Self-heating of a rectangular channel on a thick substrate

STUDENT: A wide gate-driver transistor sits on glass and dissipates a power P in its channel. I want the temperature at the middle of the channel. What do I have to assume?

LECTURER: Five premises.

(a) The state is steady.
(b) The glass fills the half-space z > 0 and has one constant conductivity k.
(c) The channel is the rectangle |x| < L/2, |y| < W/2 on the surface z = 0. L is the channel length from source to drain, W the channel width.
(d) The whole power P enters the glass through this rectangle with uniform flux density q = P/(WL). The rest of the surface passes no heat.
(e) Far from the channel the glass has the temperature T₀.

I write θ = T − T₀ for the temperature rise. Fourier's law gives the heat flux density −k∇θ. Inside the glass there are no sources, so in the steady state its divergence vanishes, and with constant k this is

∇²θ = 0 for z > 0.   (1)

The conditions at the surface are −k ∂θ/∂z = q inside the rectangle and ∂θ/∂z = 0 outside it. Far away, θ → 0.

STUDENT: Where are the gate metal, the insulator and the semiconductor film?

LECTURER: Premise (d) replaces them. The films deliver heat to the glass with a uniform density, and they carry none sideways or upwards. What we compute is the rise of the glass surface under the channel.

1. A point source on the surface

STUDENT: A rectangle has corners. I would not know how to solve (1) with it.

LECTURER: Start with a power p released at one point of an otherwise insulated surface. Let R be the distance from that point, and try θ = A/R. For a function of R alone,

∇²θ = (1/R²) d/dR (R² dθ/dR) = (1/R²) d/dR (−A) = 0,

so (1) holds for R > 0. The heat flows along the radius. At a surface point other than the source the radius lies in the surface, so no heat crosses the surface there.

To find A, count the heat that crosses a hemisphere of radius R in the glass. Its area is 2πR², and the flux density through it is −k dθ/dR = kA/R². Hence

p = 2πR² · kA/R² = 2πkA,   A = p/(2πk),

and

θ = p/(2πkR).   (2)

STUDENT: I remember 4π in the denominator.

LECTURER: That belongs to a source inside an unbounded body, where the heat crosses a full sphere of area 4πR². Here it crosses half a sphere, so the rise is twice as large at the same p and R.

2. From the point to the rectangle

LECTURER: Equation (1) and the surface conditions are linear. We may therefore cut the rectangle into elements dx′dy′, each with the power q dx′dy′, and add their contributions:

θ(x,y,z) = (q/2πk) ∫∫ dx′dy′ / √((x−x′)² + (y−y′)² + z²),   (3)

with the integral taken over the rectangle.

STUDENT: Each point source has an infinite temperature at its own position. How do I know that the sum has the flux q at the surface?

LECTURER: Compute the flux. Let ρ be the horizontal distance between the source element and the point (x,y). Differentiating (3) at z > 0 gives

−k ∂θ/∂z = (q/2π) ∫∫ z dx′dy′ / (ρ² + z²)^(3/2).

Take (x,y) inside the rectangle and draw around it a disk of radius c that also lies inside. The disk contributes

(q/2π) · 2π ∫₀ᶜ zρ dρ / (ρ² + z²)^(3/2) = q [1 − z/√(c² + z²)],

which tends to q as z → 0. In the rest of the rectangle ρ ≥ c, so that part contributes at most (q/2π) · z · WL/c³, and this tends to 0. The flux at the surface is therefore q.

For (x,y) outside the closed rectangle, ρ has a positive lower bound. The second estimate then covers the whole integral, and the flux tends to 0. Far away, each distance in (3) grows without limit while the area stays finite, so θ → 0. All conditions are met.

STUDENT: Could another function meet them too?

LECTURER: Let u be the difference of two continuous solutions. The prescribed fluxes cancel, so u passes no heat through the surface, and no concentrated source sits on the edges of the rectangle. Extend u to z < 0 by u(x,y,−z) = u(x,y,z). With zero normal derivative at z = 0, the extended function satisfies Laplace's equation in all space. It vanishes at infinity, and by the maximum principle it can have neither a positive maximum nor a negative minimum. So u = 0, and (3) is the solution.

3. Why the centre

STUDENT: You are about to evaluate (3) at the centre. Is that the hottest point, or the easiest one?

LECTURER: It is the hottest, and we can prove it. First, for fixed x and y, every denominator in (3) grows with z. So the maximum lies on the surface.

Now take a surface point (x₀,y₀) with x₀ > 0. Integrate over y′ first and define

f(u) = ∫ dy′ / √(u² + (y′−y₀)²),   y′ from −W/2 to W/2.

This f is even in u and falls as |u| grows. With a = L/2,

θ(x₀,y₀,0) = (q/2πk) ∫ f(u) du,   u from −a−x₀ to a−x₀.

The derivative of the integral with respect to x₀ is

f(a+x₀) − f(a−x₀).

For x₀ > 0 and x₀ ≠ a we have a + x₀ > |a − x₀|, so this derivative is negative. Since θ is continuous at x₀ = a as well, the rise falls throughout as we move away from x₀ = 0. By symmetry the same holds for x₀ < 0, and the same argument with x and y exchanged works for y₀. The maximum is at the centre.

4. The integral at the centre

LECTURER: At the centre, (3) becomes

θ_c = (q/2πk) J,   J = ∫∫ dx dy / √(x² + y²),   (4)

over the rectangle. The four quadrants contribute equally. With a = L/2 and b = W/2,

J = 4 ∫₀ᵃ dx ∫₀ᵇ dy / √(x² + y²).

STUDENT: The integrand is infinite at the origin.

LECTURER: Use polar coordinates. The area element is r dr dφ and the integrand is 1/r, so the product is dr dφ, which is finite. What remains is to integrate the distance from the origin to the boundary over the angle.

The diagonal of the quadrant, at the angle φ₀ with tan φ₀ = b/a, divides it into two triangles. For 0 < φ < φ₀ the ray ends on the side x = a, at r = a/cos φ. This triangle gives

J₁ = a ∫₀^φ₀ dφ/cos φ.

Now differentiate asinh(tan φ) for 0 ≤ φ < π/2:

d/dφ asinh(tan φ) = (1/cos²φ) / √(1 + tan²φ) = (1/cos²φ) · cos φ = 1/cos φ.

Since asinh(0) = 0,

J₁ = a asinh(tan φ₀) = a asinh(b/a).

The other triangle ends on the side y = b. If we measure its angle from the y axis, it is the same integral with a and b exchanged:

J₂ = b asinh(a/b).

Together,

J = 4[a asinh(b/a) + b asinh(a/b)] = 2[L asinh(W/L) + W asinh(L/W)].   (5)

STUDENT: The 4 has become a 2.

LECTURER: Because a and b are half the sides. Inside asinh the ratio b/a equals W/L, so the halves cancel there. In front they do not.

Put (5) and q = P/(WL) into (4). The 2 cancels the 2 in 2πk:

θ_c = P/(πkWL) · [L asinh(W/L) + W asinh(L/W)].   (6)

This is the central rise for any ratio of W to L under premises (a) to (e).

5. The wide channel

STUDENT: My transistor is much wider than it is long. Can I drop the second term in (6)? It contains asinh(L/W), and that is tiny.

LECTURER: Look at its factor. Set s = L/W and write (6) as

θ_c = P/(πkW) · B(s),   B(s) = asinh(1/s) + asinh(s)/s.   (7)

As s → 0, asinh(s)/s → 1. The small asinh is multiplied by the large W/L, and the product stays finite. For the first term use asinh(v) = ln(v + √(v² + 1)):

asinh(1/s) = ln[(1 + √(1 + s²))/s] = ln(2/s) + ln[(1 + √(1 + s²))/2].

The last logarithm tends to 0. So for W ≫ L

θ_c → P[ln(2W/L) + 1]/(πkW).   (8)

STUDENT: "Much greater" is vague. How wrong is (8) at a given ratio?

LECTURER: We can bound the difference D(s) = B(s) − ln(2/s) − 1. First differentiate B:

d/ds asinh(1/s) = −1/(s√(1 + s²)),
d/ds [asinh(s)/s] = 1/(s√(1 + s²)) − asinh(s)/s².

The square roots cancel in the sum, which leaves B′(s) = −asinh(s)/s². The derivative of −ln(2/s) is 1/s, so

D′(s) = [s − asinh(s)]/s².

The numerator is the integral of 1 − 1/√(1 + t²) from t = 0 to s. With v = t², the function 1 − 1/√(1 + v) starts at 0, and its slope (1/2)(1 + v)^(−3/2) lies between 0 and 1/2. So the integrand lies between 0 and t²/2, and

0 < s − asinh(s) ≤ s³/6,   0 < D′(s) ≤ s/6.

We have just seen that D → 0 as s → 0. Integration gives

0 < D(s) ≤ s²/12.   (9)

Formula (8) therefore lies below (6), by at most P/(πkW) · (L/W)²/12.

The curves of (6) and (8) merge as the channel becomes wide. They show the central rise in units of P/(πkW) against W/L, so no values of P and k have to be chosen. The third curve keeps only the first term of (6), and for a wide channel it stays lower by nearly one such unit.

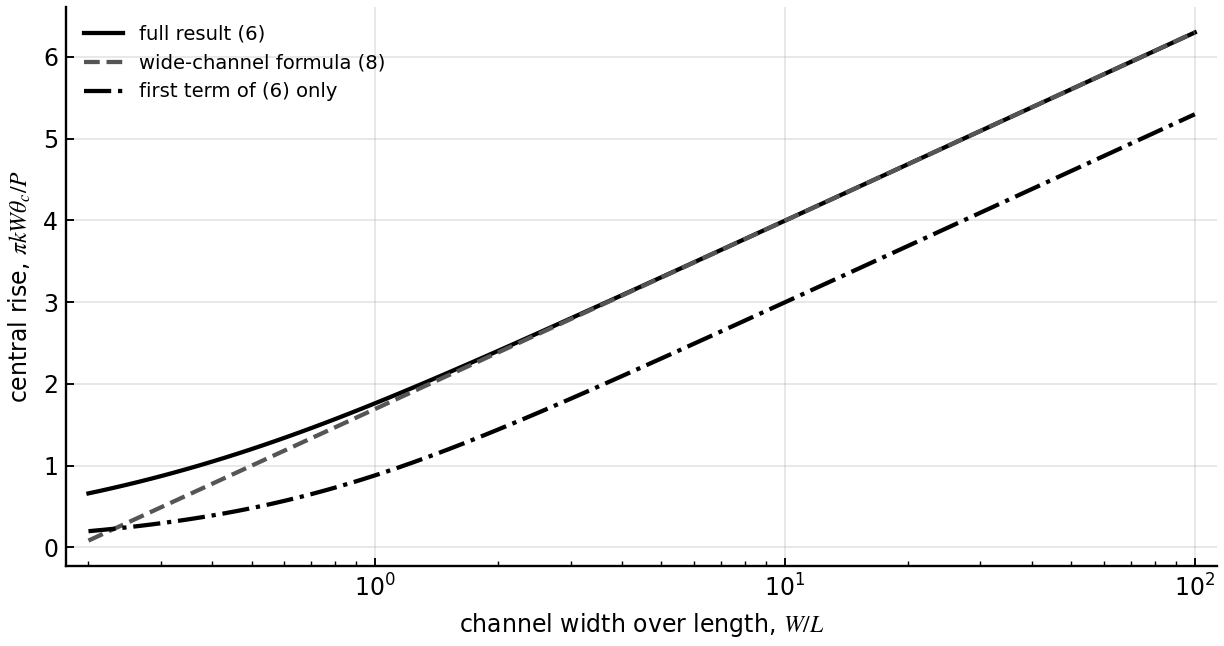

STUDENT: Something still bothers me. Suppose I widen the transistor and keep the power per width P/W fixed. The middle of a very long strip should not notice where the ends are. Yet (8) contains ln W.

LECTURER: The middle does notice. Fix g = P/W and L. A piece of the strip at distance y from the centre, of width dy and with y ≫ L, adds g dy/(2πky) by (2). The integral of dy/y grows as a logarithm, so distant pieces never stop adding up. In (8), doubling W at fixed g and L raises θ_c by g ln 2/(πk). An infinitely wide channel with g > 0 has no finite steady rise on a half-space.

6. The back of the glass

STUDENT: If distant heat matters that much, the finite thickness of my glass must matter too. It is not a half-space.

LECTURER: Then let us bound that effect as well. Replace premise (b) by a plate of thickness d whose back is held at T₀, and keep the other premises. Call its rise θ_d and let w = θ − θ_d, where θ is the half-space solution (3).

Inside the plate, w satisfies Laplace's equation. At the top the fluxes cancel, so w has zero normal derivative there. At the back θ_d = 0, so w = θ(x,y,d). Far away along the plate, w → 0.

In (3) at z = d, each distance is at least d. Hence

0 < θ(x,y,d) ≤ qWL/(2πkd) = P/(2πkd).

Extend w evenly to −d < z < 0, as we did with u. The extended function satisfies Laplace's equation between two planes on which it lies between 0 and P/(2πkd). By the maximum principle it lies between the same limits everywhere inside. At the centre of the channel this means

θ_c − P/(2πkd) ≤ θ_d,c ≤ θ_c.   (10)

STUDENT: So the half-space formula gives an upper limit for a plate with a cooled back.

LECTURER: Yes, and (10) tells you what "thick" means here. By (7) and (10), the correction relative to θ_c is at most

[P/(2πkd)]/θ_c = W/(2dB).

The substrate counts as thick when 2dB ≫ W.

7. A gate-driver transistor on glass

STUDENT: Then let me have numbers. My channel is W = 1000 µm wide and L = 10 µm long, and it dissipates P = 20 mW.

LECTURER: For the glass I take an assumed conductivity k = 1 W/(m K), so the temperatures below belong to this model. The prefactor in (7) is

P/(πkW) = 6.37 K.

The two terms of B are

asinh(W/L) = 5.298,
(W/L) asinh(L/W) = 1.000.

Formula (6) then gives the central rise

θ_c = 40.1 K,

or 2.00 K per mW.

STUDENT: And the short formula?

LECTURER: Formula (8) gives 40.1 K. By (9) it is low by at most 0.053 mK. Had you dropped the second term of (6), as you proposed, you would have found 33.7 K.

STUDENT: My glass is d = 0.5 mm thick, and its back is held at T₀.

LECTURER: Then P/(2πkd) = 6.37 K, and by (10) the central rise of the plate lies between 33.7 K and 40.1 K.